# Optimal level spacing of a two-bit series junction cell

## Problem

Two magnetic tunnel junctions stand side by side, share the same barrier and are wired in series. Each is either parallel (state 0) or antiparallel (state 1), and all four combinations can be prepared. The following premises and conventions hold.

- The resistance of each junction depends on its own state alone, and not on the read current.
- The current density in each junction is uniform. The parallel resistance is therefore $R_A/A_i$, where $R_A$ is the parallel resistance-area product and $A_i$ the junction area.
- The magnetoresistance ratio is $\tau=(R_{\rm AP}-R_{\rm P})/R_{\rm P}>0$, and $R_A$ and $\tau$ are equal in both junctions.
- Junction 1 is the one with the larger resistance change, so $d_1\ge d_2>0$. The total change is $D=d_1+d_2$.
- The smallest gap $g$ is the least distance between neighbours when the four resistance levels are put in order. Coinciding levels count as a gap of zero.

For the numerical parts, $D=$ 4500 Ω is required. The model cell has an assumed $R_A=$ 10 Ω µm² and an assumed $\tau=$ 1.5. Wiring resistance is set to zero.

1. Solve the model with $d_1=2D/3$ and $d_2=D/3$. (3 marks)
2. Prove that, at fixed $D$, no other ratio gives as large a smallest gap. (5 marks)
3. Find the areas and the four resistances of the optimal cell. (4 marks)
4. Find the best area ratio when the total area is fixed instead of $D$. (4 marks)
5. Show that the same ratio minimises the read error under Gaussian noise. Compare it with other ratios. (4 marks)

## Solution

### 1. The smallest model

Let $s_1,s_2\in\{0,1\}$ be the states. The series resistance is

$$R(s_1,s_2)=R_0+d_1s_1+d_2s_2,$$

where $R_0$ is the resistance with both junctions parallel. With $d_1=2D/3$ and $d_2=D/3$, the increase above $R_0$ is $(2s_1+s_2)D/3$:

| $s_1$ | $s_2$ | $(R-R_0)/(D/3)$ |
|---|---|---|
| 0 | 0 | 0 |
| 0 | 1 | 1 |
| 1 | 0 | 2 |
| 1 | 1 | 3 |

In units of $D/3$, the increase is the two-digit binary number $s_1s_2$. Each of the four values occurs once, and all three gaps equal one unit. Hence $g=D/3$. **(3 marks)**

### 2. The general statement

For arbitrary $d_1\ge d_2$ the ordered increases are

$$0,\quad d_2,\quad d_1,\quad d_1+d_2 .$$

The three gaps are therefore

$$d_2,\qquad d_1-d_2,\qquad d_2 .$$

**(2 marks)**

Their sum is $d_1+d_2=D$. Each gap is at least $g$, so $3g\le D$, or

$$g\le \frac D3 .$$

Equality requires all three gaps to be equal, which means $d_1-d_2=d_2$. Thus

$$\boxed{\,d_1:d_2=2:1,\qquad g_{\max}=\frac D3\,}$$

and the optimum is unique up to exchanging the labels of the junctions. **(3 marks)**

The same result follows from the fraction $x=d_2/D$, with $0<x\le\frac12$. The smallest gap is

$$\frac gD=\min(x,\;1-2x).$$

The first argument rises with $x$ and the second falls. The maximum of the smaller one lies where they meet, at $x=\frac13$.

A state-independent wiring resistance would add to $R_0$ and cancel from every gap, so it would not change this optimum.

### 3. Areas and resistances

The change of junction $i$ is

$$d_i=\frac{\tau R_A}{A_i}.$$

With equal $\tau$ and $R_A$, the changes are inversely proportional to the areas. The optimum therefore needs $A_2:A_1=2:1$, and the **smaller** junction carries the **larger** change. **(1 mark)**

Setting $d_1=2D/3$ and $d_2=D/3$ gives

$$A_1=\frac{3\tau R_A}{2D},\qquad A_2=\frac{3\tau R_A}{D}.$$

For the model cell these are

- $A_1=$ 5000 nm²,
- $A_2=$ 10000 nm².

If both outlines are circular, the diameters $\sqrt{4A_i/\pi}$ are 79.8 nm and 113 nm. Their ratio is 1.41, the square root of the area ratio. **(1 mark)**

The resistance with both junctions parallel is

$$R_0=\frac{R_A}{A_1}+\frac{R_A}{A_2}=\frac{d_1+d_2}{\tau}=\frac D\tau .$$

The four levels are $R_0+jD/3$ with $j=0,1,2,3$:

| State $s_1,s_2$ | Smaller junction (Ω) | Larger junction (Ω) | Total (Ω) |
|---|---|---|---|
| 0, 0 | 2000 | 1000 | 3000 |
| 0, 1 | 2000 | 2500 | 4500 |
| 1, 0 | 5000 | 1000 | 6000 |
| 1, 1 | 5000 | 2500 | 7500 |

Neighbouring totals differ by $D/3=$ 1500 Ω. **(2 marks)**

### 4. Fixed total area

Now let $A=A_1+A_2$ be fixed and let $y=A_2/A$, with $\frac12\le y<1$. The total change is no longer fixed, because

$$D=\frac{\tau R_A}{A}\left(\frac1y+\frac1{1-y}\right).$$

The smallest gap becomes

$$g=\frac{\tau R_A}{A}\,\min\!\left(\frac1y,\;\frac1{1-y}-\frac1y\right).$$

**(2 marks)**

The first argument falls with $y$ and the second rises. The best $y$ is again where they meet:

$$\frac1{1-y}=\frac2y\quad\Longrightarrow\quad y=\frac23 .$$

Again $A_2:A_1=2:1$, and the gap is

$$g_{\max}=\frac32\,\frac{\tau R_A}{A}.$$

At this point $D=\frac92\,\tau R_A/A$, so $g_{\max}=D/3$ as before. For the total area found in part 3, the formula gives 1500 Ω, in agreement with that part.

As $y\to1$, the total change $D$ grows without bound, while $g$ tends to the smaller value $\tau R_A/A$. At fixed total area, a larger total change therefore does not ensure a larger smallest gap. **(2 marks)**

### 5. Read error and comparison of ratios

Let the resistance reading carry Gaussian noise of zero mean and standard deviation $\sigma$, the same for all levels. The four states are equally probable, and the decision thresholds lie midway between neighbouring levels.

For a level next to a gap $G$, the reading passes the threshold in that gap with probability $\frac12\,\mathrm{erfc}\!\left(G/(2\sqrt2\,\sigma)\right)$. Each gap has two adjoining levels, and each level has probability $\frac14$. Summing over the gaps $xD$, $(1-2x)D$ and $xD$ gives the mean error probability

$$P(x)=\frac14\Big[2\,\mathrm{erfc}(\kappa x)+\mathrm{erfc}\big(\kappa(1-2x)\big)\Big],\qquad \kappa=\frac{D}{2\sqrt2\,\sigma}.$$

**(2 marks)**

Its derivative is

$$P'(x)=\frac{\kappa}{\sqrt\pi}\Big[e^{-\kappa^2(1-2x)^2}-e^{-\kappa^2x^2}\Big].$$

For $0<x\le\frac12$ this is negative when $x<1-2x$ and positive when $x>1-2x$. The minimum is at $x=\frac13$ for every $\sigma>0$, and there

$$P_{\min}=\frac34\,\mathrm{erfc}\!\left(\frac{D}{6\sqrt2\,\sigma}\right).$$

**(1 mark)**

To compare ratios at fixed $D$, let $r=A_2/A_1=d_1/d_2$. Then $x=1/(1+r)$ and

$$\frac gD=\frac{\min(1,\;r-1)}{1+r}.$$

With an assumed $\sigma=$ 250 Ω, the model gives:

| $r$ | Gaps in units of $D$ | $g/D$ | $g$ (Ω) | $P$ |
|---|---|---|---|---|
| 1 | 1/2, 0, 1/2 | 0 | 0 | 0.250 |
| 3/2 | 2/5, 1/5, 2/5 | 1/5 | 900 | 0.0181 |
| 2 | 1/3, 1/3, 1/3 | 1/3 | 1500 | 0.00202 |
| 3 | 1/4, 1/2, 1/4 | 1/4 | 1125 | 0.0122 |
| 4 | 1/5, 3/5, 1/5 | 1/5 | 900 | 0.0359 |

Equal junctions give three distinct levels, because the two states with one antiparallel junction coincide. The ratios 3/2 and 4 have the same smallest gap, but that gap occurs once for 3/2 and twice for 4. In this model the ratio 4 has the larger error probability of the two.

The error probability is lowest at $r=2$ for all three noise levels, and the minimum becomes deeper as $\sigma$ decreases. The curves show $P$ against the area ratio $r$ at fixed $D=$ 4500 Ω, for $\sigma=$ 400 Ω, 250 Ω and 200 Ω.

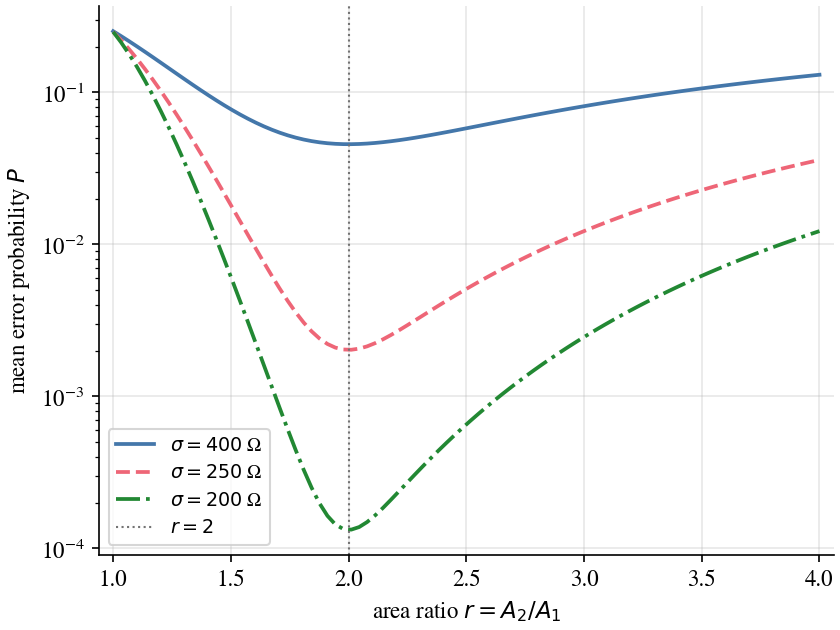

The row with three equal gaps is the smallest model of part 1. It reaches the general bound $D/3$ of part 2 and has the lowest error probability in the table, as the sign of $P'$ requires. **(1 mark)**